Optimum wafer gap in hot-wall batch low-pressure CVD

Model and conventions

A load of fixed length L holds L/(d + t) wafers, where t is the wafer thickness and d the clear gap between faces. The count is treated as continuous. Each run deposits a film of thickness h at rate G, both taken at the wafer edge, and needs an overhead time t₀ that is independent of d. The throughput is

Θ = L/[(d + t)(t₀ + h/G)].

Why uniformity gives G = Bd

Take wafers of radius R with the same precursor concentration c at every rim. The precursor enters each gap by diffusion alone, with a diffusivity D independent of d, and its concentration C(r) is taken as uniform across the gap. It reacts on both faces with a first-order rate constant k. Each molecule adds one formula unit to a film containing n units per volume. Then

Dd(C″ + C′/r) = 2kC,

C = c I₀(φr/R)/I₀(φ), with φ² = 2kR²/(Dd).

Here I₀ is the modified Bessel function and φ the Thiele modulus. The fractional thickness deficit at the centre, u = 1 − 1/I₀(φ), increases with φ. The expansions of I₀ give

• φ ≪ 1: u ≈ φ²/4 − 3φ⁴/64.
• φ ≫ 1: 1 − u ≈ √(2πφ) exp(−φ) [1 − 1/(8φ)].

The leading forms u = φ²/4 and u = 1 cross at φ = 2.

A tolerance on u therefore caps φ. Raise k to this cap, holding D and c fixed. The edge rate G = kc/n becomes

G = Bd, with B = φ²Dc/(2nR²).

For a tight tolerance, inverting the small-φ series gives B ≈ [2uDc/(nR²)](1 + 3u/4).

Dimensional analysis and the optimum

Throughput is proportional to L, and h and B enter through h/B, a length times a time. Measuring lengths in t and times in t₀ leaves two groups:

x = d/t and Λ = h/(Btt₀).

Λ is the ratio of deposition time to overhead when the gap equals the wafer thickness. The scaled throughput y = Θtt₀/L obeys

1/y = (1 + x)(1 + Λ/x) = (1 + √Λ)² + (x − √Λ)²/x.

The last term is non-negative and vanishes at x = √Λ. With no other limit on rate or gap active, the optimum is

d* = √(th/(Bt₀)),

Θ* = L/[√(tt₀) + √(h/B)]².

At this gap, deposition time divided by overhead equals d*/t. The open fraction of the load thus equals the fraction of the cycle spent depositing, f = √Λ/(1 + √Λ).

Narrow and wide gaps

Expanding y = x/[(1 + x)(x + Λ)] gives

• x ≪ min(1, Λ): y ≈ (x/Λ)[1 − (1 + 1/Λ)x]. The wafer count saturates and slow growth limits throughput.
• x ≫ max(1, Λ): y ≈ (1/x)[1 − (1 + Λ)/x]. The cycle time saturates and the wafer count limits throughput.

Packing crosses over at x = 1 and timing at x = Λ. The optimum is their geometric mean.

With δ = ln(d/d*), the cost of missing it follows from

Θ*/Θ = 1 + 4f(1 − f) sinh²(δ/2).

Since 4f(1 − f) ≤ 1, a gap wrong by a factor of 2 either way retains at least 8/9 of Θ*.

Thin and thick films

Expanding Θ* = L/[tt₀(1 + √Λ)²] gives

• Λ ≪ 1: Θ* ≈ [L/(tt₀)](1 − 2√Λ), set by wafer thickness and overhead.
• Λ ≫ 1: Θ* ≈ (LB/h)(1 − 2/√Λ), set by uniformity and film thickness.

The leading terms cross at Λ = 1, that is, at h₁ = Btt₀, where Θ* is 1/4 of either. At any Λ, the logarithmic slope of Θ* is f for B, −f for h, and −(1 − f) for t or t₀. Because B ∝ 1/R², d* grows in proportion to R, and the slope for R is −2f, with t and the other inputs fixed.

Other limits

Suppose the rate cannot exceed G_max. Beyond d = G_max/B, widening the gap removes wafers without shortening the run. Suppose also that handling requires d ≥ d_min. Throughput still has a single peak, so

d_opt = max[d_min, min(d*, G_max/B)].

The free optimum d* applies for

Bt₀d_min²/t ≤ h ≤ G_max²t₀/(Bt).

Numbers for 500 nm of TEOS oxide on 150 mm wafers

Set the tolerance at u = 0.02. The following are assumed model parameters, so the results belong to the model:

• Transport and film: D = 300 cm²/s, c = 5 × 10¹⁵ cm⁻³, n = 2.2 × 10²² cm⁻³.
• Load: t = 0.7 mm, L = 400 mm, t₀ = 60 min.
• Limits: G_max = 10 nm/min, d_min = 1 mm.

These give φ = 0.285, B = 2.95 nm/min per mm of gap, Λ = 4.03 and d* = 1.41 mm. The rate ceiling is reached at a gap of 3.39 mm.

Case | d (mm) | G (nm/min) | Cycle (min) | Wafers per hour
Handling limit | 1.00 | 2.95 | 229 | 61.6
Optimum | 1.41 | 4.15 | 180 | 63.2
Twice the optimum | 2.81 | 8.30 | 120 | 56.9
Rate-capped | 5.00 | 10.0 | 110 | 38.3

The free optimum holds for films from 253 nm to 2.90 µm, which includes this one. The crossover h₁ = 124 nm lies below that window, so deposition takes longer than overhead throughout it. For our film f = 0.668: a small fractional increase in B gains 2.0 times as much throughput as the same fractional cut in overhead.

A broad peak of 63.2 wafers per hour at d* = 1.41 mm tops the curves of throughput against gap for the 500 nm film, drawn with and without the rate ceiling and with the other inputs as above. Without the ceiling the curve is symmetric about d* on the logarithmic axis, and narrowing the gap to d_min costs only 2.5% of Θ*. Beyond G_max/B = 3.39 mm the capped curve drops below the free one, because a wider gap then removes wafers without shortening the run.

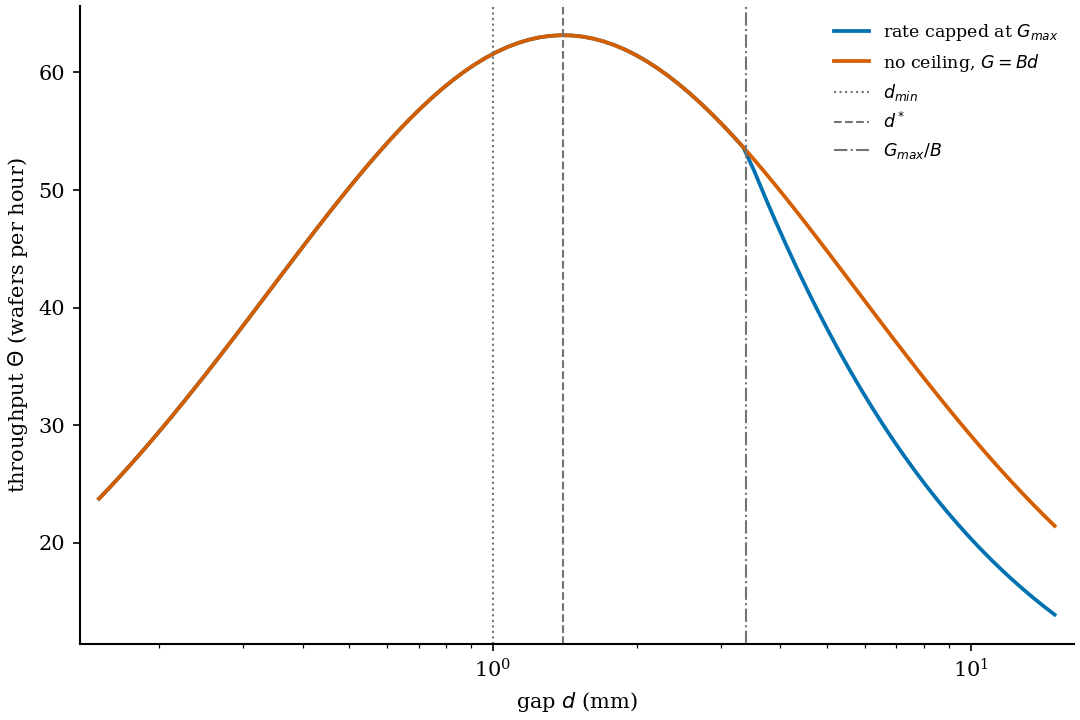

